HALF-ANGLE LAW OF THE TWO-BEAM PHASE-GRATING FOCUS MONITOR: LIMITS AND SCALING

A grating image formed by an axial zero order and one first order at angle θ moves sideways with defocus at the rate

  r = dx/dz = tan(θ/2), with sin θ = λ/(n p).

Here λ is the vacuum wavelength, n the refractive index between lens and wafer, and p the pitch at wafer scale. For λ/(n p) → 0 the rate tends to λ/(2np).

1. PREMISES AND CONVENTIONS

• z points along the light and is measured from best focus to the recording plane. x runs across the lines, and the first order leans towards +x. All mask coordinates are given at wafer scale.
• Fields vary as exp(i k·r − iωt), with wavenumber k = 2πn/λ.
• The illumination is one monochromatic plane wave at normal incidence, with its electric field along the lines. The two fields therefore add as scalars.
• The lens is free of aberrations and gives both orders the same amplitude factor.
• The resist is modelled as a surface that records a contour of fixed intensity of the incident field.

The setting is an ArF exposure of a 400 nm pitch monitor in air. The model uses an assumed wavelength of 193 nm, an assumed index n = 1 for air and an assumed numerical aperture NA = 0.75.

2. TARGET THAT SENDS OUT ONE FIRST ORDER

Take a thin mask whose transmission over one pitch is 1 for 0 < x < p/4, i for p/4 < x < p/2, and 0 for the remaining half. Its diffraction amplitudes are

  c_m = J_m [1 + i exp(−iπm/2)], J_m = (1/p) ∫ exp(−2πi m x/p) dx from 0 to p/4.

The bracket is 0 for m = −1 and 2 for m = +1, so one first order vanishes. The two amplitudes needed below are

  c_0 = (1 + i)/4, c_1 = (1 − i)/π, c_1/c_0 = −4i/π.

The pupil must pass m = 1 and block |m| ≥ 2, which requires λ/p < NA < 2λ/p. In the setting these bounds are 0.482 and 0.965, and the assumed NA lies between them.

3. WHERE THE HALF ANGLE COMES FROM

With K = 2π/p = k sin θ, the field near focus is

  U = c_0 exp(i k z) + c_1 exp(i K x + i k z cos θ).

Writing b = |c_1/c_0| gives the intensity

  |U|² = |c_0|² [1 + b² + 2b cos Ψ],
  Ψ = K x − k z (1 − cos θ) − π/2.

A contour of fixed intensity keeps Ψ fixed. Hence

  dx/dz = k(1 − cos θ)/K = (1 − cos θ)/sin θ = tan(θ/2).

The centre of the bright line lies at x = p/4 + z tan(θ/2). Both edges of a printed line move by the same amount, so its width does not change with z in this model.

4. DIMENSIONAL ANALYSIS

The field equation contains λ and n only through λ/n. The shift Δx therefore depends on three lengths, z, p and λ/n, and dimensional analysis gives

  Δx/p = Φ(z/p, s), s = λ/(n p).

The phase Ψ is linear in z, which reduces this to Δx = z r(s). One number, s or its inverse u = n p/λ, then fixes the rate:

  r = s/[1 + √(1 − s²)] = u − √(u² − 1).

Scaling λ and p by the same factor leaves r unchanged. So does scaling n and λ together.

5. SMALL AND LARGE PITCH, WAVELENGTH AND INDEX

Small s: large p, small λ or large n.
Expanding the square root gives

  r = s/2 + s³/8 + … = λ/(2np) + λ³/(8n³p³) + …

The excess over the small-angle law also has a closed form. Since sin θ = 2 tan(θ/2) cos²(θ/2),

  r/(s/2) − 1 = tan²(θ/2) = r².

The relative excess is thus the square of the rate itself.

s near 1: small p, large λ or small n.
The first order approaches grazing travel. Its thresholds, with the other two parameters held fixed, are p = λ/n, λ = np and n = λ/p. Set η = np/λ − 1, the small distance from threshold. Then

  r = 1 + η − √(2η + η²) = 1 − √(2η) + η + …

The rate tends to 1, a shift equal to the defocus, and its slope in η diverges as η → 0. For η < 0 the first order is evanescent and the two-beam premise fails.

Local power law.
Differentiating r = u − √(u² − 1) gives

  d ln r/d ln p = −u/√(u² − 1) = −1/cos θ.

The exponent is the same for n, and it is +1/cos θ for λ. It starts at magnitude 1 for large pitch and grows without bound towards threshold. At fixed λ and p, a higher index therefore lowers the rate by more than the index ratio. Replacing air by a model liquid of assumed index 1.4 divides the rate of the 400 nm monitor by 1.447.

6. WHERE THE CROSSOVERS LIE

Between the two leading forms.
The small-angle form s/2 and the grazing form 1 − √(2η) both lie below r. The larger of the two is therefore the closer one. With y = √(2η), they meet where

  y³ − y² + 2y − 1 = 0, u = 1 + y²/2.

The difference of the two forms is monotonic in u, so there is one crossing, at u = 1.162. In the setting this is a pitch of 224 nm.

The closer of the two leading forms is furthest from the full rate just where they cross: both give 0.430 there, while r is 0.570. The curves show r and the two forms against pitch, with λ = 193 nm and n = 1 held fixed. The grazing form follows r more closely to the left of the marked crossover, and the small-angle form does so to the right.

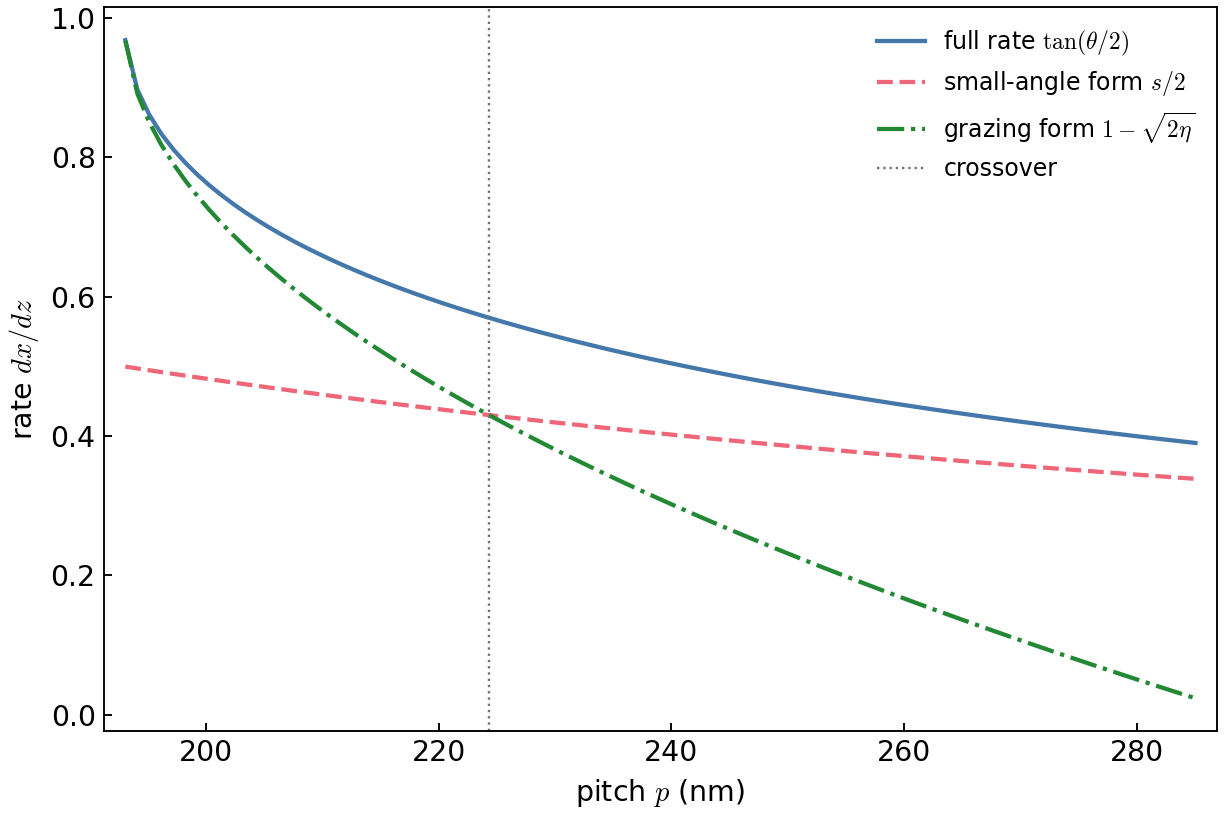

At a chosen tolerance.
The small-angle law has relative excess ε where r = √ε. Since u = (r + 1/r)/2, the corresponding pitch is

  p_ε = (λ/2n)(√ε + 1/√ε).

For ε = 0.01 this gives 975 nm. The 400 nm monitor lies between the two crossover pitches. The small-angle form is thus the closer leading form there, but its excess term is above this tolerance.

7. SMALL AND LARGE DEFOCUS

The shift is linear in z for every z under the premises of section 1. A periodic image, however, fixes its position only up to a multiple of p. The image repeats after a defocus change

  Z = p/r = p cot(θ/2),

so a reading is unique for |z| < Z/2. Beyond that crossover, a whole number of pitches must be known from elsewhere. The limits of Z are

  large pitch: Z = 2np²/λ − λ/(2n) + …
  near threshold: Z = p[1 + √(2η) + …]

At large pitch the leading correction to Z does not depend on p. Sensitivity then falls as 1/p while range grows as p². Their product is r Z = p at every propagating angle.

8. SMALL AND LARGE TILT OF THE ILLUMINATION

Now relax normal incidence. Let the zero order have direction sine a = sin α in the medium, and the first order a + s = sin β. Repeating the phase step of section 3 gives

  g(a) = [√(1 − a²) − √(1 − (a + s)²)]/s = tan[(α + β)/2].

For small tilt,

  g = tan(θ/2) + a/cos θ + …

The rate vanishes at a = −s/2, where the two beams are symmetric about the axis. At the other end, the first order reaches grazing travel at a = 1 − s. Just inside that limit, at a = 1 − s − δ,

  g = √(2/s − 1) − √(2δ)/s + …

These tilt limits require a pupil that passes both beams.

A line source.
Let mutually incoherent source points fill |a| ≤ A evenly along x. The linear terms cancel in the average rate. Expanding g to second order and using the mean square A²/3 gives, for z → 0,

  r_A = tan(θ/2) + (A²/6)(1/cos³θ − 1)/sin θ + …

At larger z the linear term reduces contrast. Averaging the shifted cosines multiplies the contrast by

  sin(X)/X, X = 2πAz/(p cos θ).

For small X this factor is 1 − X²/6. To this order in a, its first zero lies at

  |z| = (p/2)(cos θ)/A.

For an assumed A = 0.05, the rate increases by 4.22 × 10⁻⁴ and the first zero lies at 3500 nm. This is outside the unique range Z/2 of the 400 nm monitor. The assumed pupil still passes the wanted orders and blocks |m| ≥ 2 for every source point.

9. SMALL AND LARGE AMPLITUDE RATIO

The ratio b does not enter dx/dz. It sets the contrast

  V = 2b/(1 + b²),

which is 2b(1 − b² + …) for small b and (2/b)(1 − 1/b² + …) for large b. The leading forms cross at b = 1, where V = 1. The target of section 2 has b = 4/π and V = 0.972.

10. NUMBERS FOR THE ARF MONITOR

These are results of the model with one normally incident plane wave, p = 400 nm and n = 1:

• sin θ = 0.4825, θ = 28.8°
• Rate tan(θ/2) = 0.2572
• Small-angle rate λ/(2np) = 0.2412
• Small-angle rate with its first correction = 0.2553
• Relative excess r² = 6.62 %
• Shift for 100 nm defocus = 25.7 nm
• Repeat distance Z = 1560 nm, unique range ±778 nm

The next lines follow the law across its regimes. For each pitch, the pupil is assumed to pass the zero and one first order alone.

• p = 1000 nm: θ = 11.1°, r = 0.0974, λ/(2np) = 0.0965, pitch exponent −1.02
• p = 400 nm: θ = 28.8°, r = 0.257, λ/(2np) = 0.241, pitch exponent −1.14
• p = 250 nm: θ = 50.5°, r = 0.472, λ/(2np) = 0.386, pitch exponent −1.57
• p = 200 nm: θ = 74.8°, r = 0.765, λ/(2np) = 0.482, pitch exponent −3.81

At the last pitch, the grazing form 1 − √(2η) gives 0.731, and adding η gives 0.767.